Dear colleague,

The formulas with which you turn a dissociation constant into the monomer fraction and mean molar mass of dimethylaluminium chloride assume that the vapour is an ideal mixture of ideal gases. Below I locate that assumption, replace it with second virial coefficients, and evaluate the first correction at 420 K and 50 mbar. The assumption enters twice: in the equilibrium condition, and in the conversion of a density into a molar mass. The equilibrium constant and the virial coefficients I use are assumed parameters of a model vapour, so the sizes I quote belong to that model.

## Where ideality enters

Take a single gas phase at uniform temperature $T$ and total pressure $P$, in equilibrium with respect to

$$\mathrm{D(g)} \rightleftharpoons 2\,\mathrm{M(g)},$$

where M is $\mathrm{Al(CH_3)_2Cl}$ and D is its dimer. There is no carrier gas, no third species and no condensed phase. With atomic masses of 1.008 amu for H, 12.011 amu for C, 26.982 amu for Al and 35.45 amu for Cl, the monomer has the molar mass $m$ = 92.50 g/mol.

Start from one mole of dimer and let a fraction $a$ dissociate. This leaves $1-a$ moles of dimer and makes $2a$ moles of monomer, $1+a$ moles in all. The monomer mole fraction $y$ and the mean molar mass $\bar m$ are then

$$y=\frac{2a}{1+a},\qquad \bar m=ym+2(1-y)m=\frac{2m}{1+a}. \tag{1}$$

I define the partial pressures by $p_M=yP$ and $p_D=(1-y)P$, so that their quotient is

$$Q(a)=\frac{p_M^2}{p_D}=\frac{4a^2P}{1-a^2}. \tag{2}$$

Equations (1) and (2) count molecules and use no gas law. The gas law comes in through the chemical potentials,

$$\mu_i=\mu_i^\circ(T)+RT\ln\frac{\varphi_i\,p_i}{p^\circ}.$$

Here $R$ is the gas constant, the standard state is the pure ideal gas at the pressure $p^\circ$, and the equation defines the fugacity coefficient $\varphi_i$. The equilibrium condition $2\mu_M=\mu_D$ becomes

$$Q(a)=K\,e^{-\Delta},\qquad \Delta=2\ln\varphi_M-\ln\varphi_D, \tag{3}$$

with $K=p^\circ\exp[-(2\mu_M^\circ-\mu_D^\circ)/RT]$. So defined, $K$ has the dimension of a pressure and is independent of $P$ and of the composition.

**The first use of ideality** is to set $\varphi_M=\varphi_D=1$. Then $\Delta=0$, the quotient $p_M^2/p_D$ equals $K$, and solving (2) for $a$ gives your formulas:

$$a_0=\sqrt{\frac{K}{K+4P}},\qquad y_0=\frac{2a_0}{1+a_0},\qquad \bar m_0=\frac{2m}{1+a_0}. \tag{4}$$

The subscript 0 marks a quantity evaluated at this ideal composition.

**The second use** comes when you obtain the molar mass from the mass density $\rho$. For $n$ moles of molecules in a volume $V$, the density is $\rho=n\bar m/V$. With the compression factor $Z=PV/nRT$, the apparent molar mass is

$$m_{\rm app}\equiv\frac{\rho RT}{P}=\frac{\bar m}{Z}. \tag{5}$$

Identifying $m_{\rm app}$ with $\bar m$ amounts to setting $Z=1$.

## Dropping the assumption

I now add to the Gibbs energy of the ideal mixture the term of first order in pressure from the virial expansion:

$$G=G_{\rm id}+nBP,\qquad B=y^2B_{MM}+2y(1-y)B_{MD}+(1-y)^2B_{DD}. \tag{6}$$

The three second virial coefficients $B_{ij}$ are functions of temperature and describe the interactions of the three kinds of pair. Equation (6) defines the model from here on. Its dimensionless parameters are

$$b_{ij}=\frac{B_{ij}P}{RT},\qquad b=\frac{BP}{RT}.$$

Both corrections follow from (6) by differentiation. The volume is $V=\partial G/\partial P=nRT/P+nB$, which gives

$$Z=1+b. \tag{7}$$

For the fugacity coefficients, write the added term in the mole numbers $n_M$ and $n_D$:

$$\frac{G-G_{\rm id}}{RT}=nb=\frac{n_M^2b_{MM}+2n_Mn_Db_{MD}+n_D^2b_{DD}}{n_M+n_D}.$$

Its derivative with respect to $n_i$, at fixed $T$, $P$ and amount of the other species, is $\ln\varphi_i$:

$$\ln\varphi_M=2\left[y\,b_{MM}+(1-y)\,b_{MD}\right]-b,$$

$$\ln\varphi_D=2\left[y\,b_{MD}+(1-y)\,b_{DD}\right]-b.$$

Inserting these in the definition of $\Delta$ and collecting powers of $y$ gives

$$\Delta=4b_{MD}-3b_{DD}+y(4-y)\left(b_{MM}-2b_{MD}+b_{DD}\right). \tag{8}$$

The factor $y(4-y)$ rises monotonically from 0 to 3 as $y$ goes from 0 to 1. Hence $\Delta$ lies between its value in the dimer-rich limit, $4b_{MD}-3b_{DD}$, and its value in the monomer-rich limit, $3b_{MM}-2b_{MD}$.

## The first correction

Equation (3) is now implicit, because $\Delta$ depends on $a$ through $y$. I expand it to first order in the $b_{ij}$ at fixed $K/P$, writing $a=a_0+\delta a$. From (2),

$$\frac{d\ln Q}{da}=\frac{2}{a}+\frac{2a}{1-a^2}=\frac{2}{a(1-a^2)}.$$

Since $\Delta$ is itself of first order, it may be evaluated at $y_0$. The logarithm of (3) then reads $2\,\delta a/[a_0(1-a_0^2)]=-\Delta_0$, or

$$\delta a=-\tfrac12\,a_0(1-a_0^2)\,\Delta_0. \tag{9}$$

A positive $\Delta_0$ raises the chemical potential of two monomers relative to that of one dimer, and it lowers the dissociated fraction. The relations (1) still hold, so differentiating them gives

$$\frac{\delta y}{y_0}=-\tfrac12(1-a_0)\,\Delta_0,\qquad \frac{\delta\bar m}{\bar m_0}=\tfrac12\,a_0(1-a_0)\,\Delta_0. \tag{10}$$

The apparent molar mass takes a further term from (5) and (7):

$$\frac{m_{\rm app}-\bar m_0}{\bar m_0}=\tfrac12\,a_0(1-a_0)\,\Delta_0-b_0. \tag{11}$$

The first term in (11) is the change of composition, and it vanishes as $a_0$ approaches 0 or 1. The second is the change of volume at fixed composition, and it tends to $-b_{DD}$ in a vapour of dimers.

These formulas also fix the meaning of $B_{MM}$. For $P\ll K$, equation (4) gives $a_0=1-2P/K$ to first order in $P$, while $\delta a$ is of second order in $P$. Therefore

$$\frac{m}{m_{\rm app}}=\frac{(1+a)Z}{2}=1+\left(B_{MM}-\frac{RT}{K}\right)\frac{P}{RT}+O(P^2).$$

If you treated the vapour as a single gas of monomers, its second virial coefficient would be $B_{MM}-RT/K$. Dimer formation is already contained in the term $-RT/K$, so $B_{MM}$ must describe the monomer pairs that are not counted as dimers. Inserting the whole coefficient for $B_{MM}$ would count the binding twice.

## Bounds that hold for every K

Let $\beta$ be the largest of the three magnitudes $|b_{ij}|$. The two limiting values of (8) are at most $7\beta$ and $5\beta$ in magnitude, so $|\Delta|\le7\beta$. On the interval from 0 to 1, the product $a_0(1-a_0^2)$ peaks at $2/(3\sqrt3)$, and $a_0(1-a_0)$ peaks at $1/4$. The first-order shifts therefore obey

$$|\delta a|\le\frac{7\beta}{3\sqrt3},\qquad \left|\frac{\delta y}{y_0}\right|\le\frac{7\beta}{2},\qquad \left|\frac{\delta\bar m}{\bar m_0}\right|\le\frac{7\beta}{8}. \tag{12}$$

To use (12) you need an upper limit on the magnitudes of the virial coefficients, but neither their signs nor the value of $K$.

## The size at your conditions

At 420 K and 50 mbar the ideal molar volume is $RT/P$ = 0.698 m³/mol, and each $b_{ij}$ is a virial coefficient divided by this volume. For the model vapour I assume the following coefficients.

| Pair | Assumed $B_{ij}$ (cm³/mol) | $b_{ij}$ |
|---|---|---|
| MM | −500 | −7.16 × 10⁻⁴ |
| MD | −900 | −0.00129 |
| DD | −1500 | −0.00215 |

Thus $\beta$ = 0.00215. By (12), for any $K$ the first-order shift of $a$ is at most 0.0029. The monomer fraction changes by at most 0.75 per cent of its value, and the mean molar mass by at most 0.19 per cent.

As a reference case I assume $K$ = 0.01 mbar, which makes the vapour dimer-rich. The ideal formulas (4) give $a_0$ = 0.00707, $y_0$ = 0.0140 and $\bar m_0$ = 183.71 g/mol. At this composition $\Delta_0$ = 0.00127 and $b_0$ = −0.00212.

Equation (9) then gives $\delta a$ = −4.50 × 10⁻⁶. The monomer fraction falls by 0.063 per cent of its value, and the mean molar mass rises by 8.2 × 10⁻⁴ g/mol. The apparent molar mass rises by 0.39 g/mol, to 184.10 g/mol, because the volume term in (11) is 480 times the composition term.

To check the linearisation within the model, I also solved (3) and (8) numerically without expanding them. The resulting $a-a_0$ differs from (9) by a fraction 3 × 10⁻⁴ of the shift.

The next table repeats the first-order calculation for five assumed values of $K$, from a dimer-rich to a monomer-rich vapour, with the same temperature, pressure and virial coefficients.

| Assumed $K$ (mbar) | $a_0$ | $\bar m_0$ (g/mol) | $\delta y/y_0$ | $\delta\bar m/\bar m_0$ | $(m_{\rm app}-\bar m_0)/\bar m_0$ |
|---|---|---|---|---|---|
| 0.0001 | 7.07 × 10⁻⁴ | 184.87 | −6.4 × 10⁻⁴ | 4.5 × 10⁻⁷ | 0.0021 |
| 0.01 | 0.00707 | 183.71 | −6.3 × 10⁻⁴ | 4.5 × 10⁻⁶ | 0.0021 |
| 1 | 0.0705 | 172.81 | −5.3 × 10⁻⁴ | 3.7 × 10⁻⁵ | 0.0020 |
| 100 | 0.577 | 117.29 | −1.3 × 10⁻⁴ | 7.4 × 10⁻⁵ | 0.0011 |
| 10000 | 0.990 | 92.96 | −2.1 × 10⁻⁶ | 2.1 × 10⁻⁶ | 7.2 × 10⁻⁴ |

In every row the monomer fraction changes by less than one part in a thousand, and the volume term in (11) is more than ten times the composition term. The monomer fraction falls throughout because both limiting values of $\Delta$ are positive for the assumed coefficients. That sign belongs to the model: in the dimer-rich limit it reverses when $B_{MD}$ drops below $\tfrac34B_{DD}$, here −1125 cm³/mol.

## If you infer K from a density

Suppose you run the ideal formulas backwards, starting from a density. You then obtain an apparent dissociated fraction and an apparent constant,

$$a_{\rm app}=\frac{2m}{m_{\rm app}}-1,\qquad K_{\rm app}=\frac{4Pa_{\rm app}^2}{1-a_{\rm app}^2}. \tag{13}$$

By (1), (5) and (7), $1+a_{\rm app}=(1+a)(1+b)$. To first order,

$$a_{\rm app}=a_0+\delta a+(1+a_0)\,b_0. \tag{14}$$

The shift $\delta a$ is proportional to $a_0$, but the last term remains finite as $a_0$ goes to zero. In a dimer-rich vapour, a small relative error in the inferred fraction therefore requires $|b_0|\ll a_0$, a stronger condition than $|b_0|\ll1$.

In the reference case (14) gives $a_{\rm app}$ = 0.00493, which is 30 per cent below $a_0$. Equation (13) turns this into $K_{\rm app}$ = 0.00486 mbar, about half the constant that was put in.

For $a_0\ll1$, dropping terms of order $a_0^3$ and $a_0\beta$ reduces (14) to

$$a_{\rm app}\simeq\frac12\sqrt{\frac KP}+\frac{B_{DD}P}{RT}. \tag{15}$$

With negative $B_{DD}$, the two terms cancel at

$$K_*\simeq4P\,b_{DD}^2,$$

which is 9.2 × 10⁻⁴ mbar in the model. For smaller $K$ the apparent fraction is negative and $m_{\rm app}$ exceeds $2m$, although the vapour contains nothing heavier than the dimer. The first row of the last table is such a case, with $m_{\rm app}$ = 185.27 g/mol against $2m$ = 185.00 g/mol.

The cancellation of the two terms in (15) is seen in the figure, where I plot $a_0$ from (4) and $a_{\rm app}$ from (14) against $K$ at 420 K and 50 mbar, with the assumed virial coefficients. Throughout this dimer-rich range the apparent fraction lies below the ideal one by a nearly constant amount, close to $|b_{DD}|$ = 0.00215. Its relative error therefore grows as $K$ falls, and it passes through zero near $K_*$ while $a_0$ remains positive.

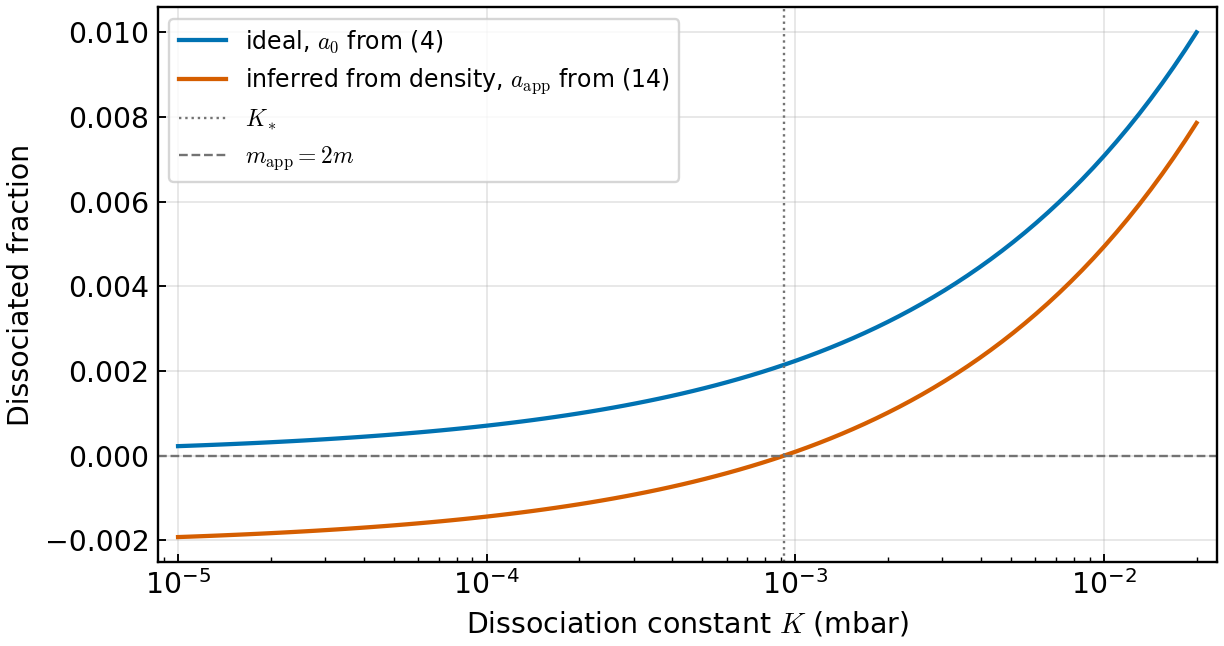

You can separate the two terms of (15) by their dependence on pressure. Multiplying by $\sqrt P$ gives

$$a_{\rm app}\sqrt P\simeq\frac{\sqrt K}{2}+\frac{B_{DD}}{RT}\,P^{3/2}. \tag{16}$$

Along an isotherm, $a_{\rm app}\sqrt P$ is thus linear in $P^{3/2}$, with an intercept that gives $K$ and a slope that gives $B_{DD}$, provided the terms dropped in (15) are small beside each of the two that are kept. I generated $a_{\rm app}$ for the reference case from the numerical solution of (3) at 50 mbar and 25 mbar, and passed the line (16) through the two points. It returns $K$ = 0.01000 mbar and $B_{DD}$ = −1497 cm³/mol, each within one per cent of the assumed value.

This procedure rests on the premises used above: an equilibrated gas of monomers and dimers, the Gibbs energy (6), $\beta\ll1$, $a_0\ll1$ and, for the slope, $a_0^3\ll|b_{DD}|$ and $a_0\beta\ll|b_{DD}|$ at every pressure used. By (13), a small relative error $\varepsilon$ in $m_{\rm app}$ shifts $a_{\rm app}$ by $-(1+a_{\rm app})\varepsilon$, which is to be compared with the term $(1+a_0)b_0$ in (14). To resolve the correction in the model vapour at 50 mbar, you would therefore need $\rho RT/P$ with a relative error below $|b_0|$, that is, below 0.21 per cent.